Appendix. Born Z-contrast at low voltage: a wrong answer and its repair

Model

A Si atom (Z = 14) in graphene and its C neighbours (Z = 6) are treated as isolated, static scatterers with the assumed Wentzel potential energy

V(r) = −Ze² exp(−r/R)/(4πε₀r), R = a₀Z^(−1/3),

where a₀ is the Bohr radius. A scalar plane wave of speed v, Lorentz factor γ and wavenumber k = 2π/λ scatters through small angles θ, with kR ≫ 1. Define θ₀ = Z^(1/3)/(ka₀) and η = γZ/(ka₀) = Zαc/v, where α is the fine-structure constant. The voltage is 30 kV, and the annular detector spans θ₁ = 0.05 rad to θ₂ = 0.2 rad. All numbers belong to this model.

The wrong attempt

Take the first Born amplitude as valid at any Z and voltage:

f = 2η/[k(θ² + θ₀²)]. (1)

Integrating 2πθ|f|² over the detector gives

σ = [4πγ²Z²/(a₀²k⁴)] [1/(θ₁² + θ₀²) − 1/(θ₂² + θ₀²)], (2)

n = ∂ln σ/∂ln Z = 2 − (2/3)[θ₀²/(θ₁² + θ₀²) + θ₀²/(θ₂² + θ₀²)].

For θ₂ ≫ θ₀, the exponent n runs from 4/3 (θ₁ ≪ θ₀) to 2 (θ₁ ≫ θ₀). The wrong conclusion is that Si gives 4.15 times the signal of C, and has n = 4/3 at full collection (θ₁ = 0, θ₂ → ∞).

The symptom

Along a straight path at impact parameter b, the wave gains the phase

χ(b) = −(1/ħv)∫V dz = 2ηK₀(b/R).

A transmission function t(b) scatters with amplitude

f = −ik∫(t − 1)J₀(kθb) b db. (3)

Here J₀ and K₀ are the ordinary and modified Bessel functions, and radial integrals run from 0 to ∞. Parseval's theorem gives the full-collection cross-section σ_tot = 2π∫|t − 1|² b db.

Since ∫xK₀(x)J₀(ux) dx = 1/(1 + u²), equation (1) is (3) with t = 1 + iχ. But a real potential requires |t| = 1, hence |t − 1|² ≤ 4. For Si, the Born weight χ² breaks this bound inside b = 0.99 pm. That disc supplies 2.9% of the Born total; the corresponding share for C is 0.0025%.

The faulty line

Line (1) replaces exp(iχ) by 1 + iχ, which presumes η ≪ 1. Yet η grows with Z and with falling voltage; here it is 0.311 for Si and 0.133 for C.

The mended derivation

Keep the straight paths, but retain t = exp(iχ). Then |t − 1|² = 4 sin²(χ/2), and

σ_tot = 4πη²R²S(η), S(η) = (2/η²)∫x sin²[ηK₀(x)] dx.

Because ∫xK₀² dx = 1/2, the Born total corresponds to S = 1, whereas sin²y < y² for y ≠ 0 forces S < 1. Expanding with ∫xK₀⁴ dx = 7ζ(3)/8, where ζ is the Riemann zeta function, gives

S = 1 − (7/12)ζ(3)η² + O(η⁴).

As η²R² ∝ Z^(4/3), the full-collection exponent becomes

n = 4/3 + d ln S/d ln η.

For the annulus, (2) is replaced by the numerical integral of 2πθ|f|², with f from (3) and t = exp(iχ).

The size of the error

Quantity | Born | Mended
Annular σ(Si), pm² | 261 | 242
Annular σ(C), pm² | 63.0 | 62.1
Annular ratio ρ = σ(Si)/σ(C) | 4.15 | 3.90
Two-point exponent ln ρ/ln(14/6) | 1.68 | 1.61
Full-collection n at Z = 14 | 4/3 | 1.21

Relative to the mended values, the Born formula overestimates the Si signal by 7.9%, the C signal by 1.5% and their ratio by 6.3%. For a heavy atom with Z = 74 at the same voltage, η = 1.64, and the Born total is too large by a factor of 2.4.

Replacing exp(iχ) by 1 + iχ inflates the full-collection cross-section by the factor 1/S(η), plotted here with its expansion 1 + (7/12)ζ(3)η²; the vertical lines mark C, Si and Z = 74 at 30 kV. The factor tends to 1 as η → 0 and grows steadily with η, from 1.01 for C to 1.07 for Si and beyond. The expansion follows it closely for these two light atoms but overstates the error for the heavy one.

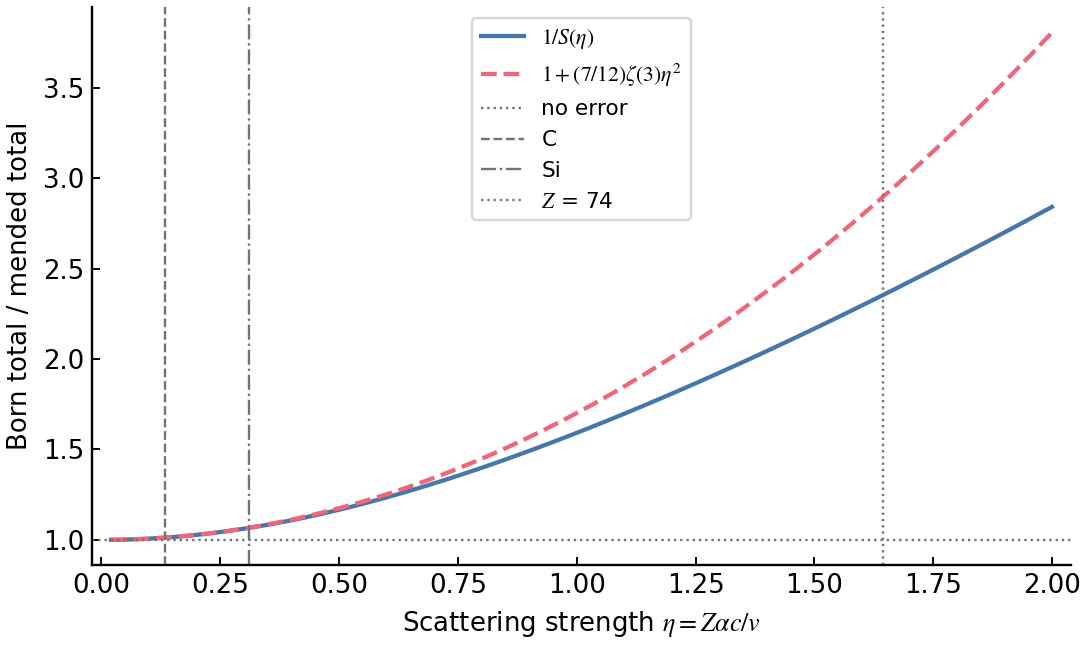

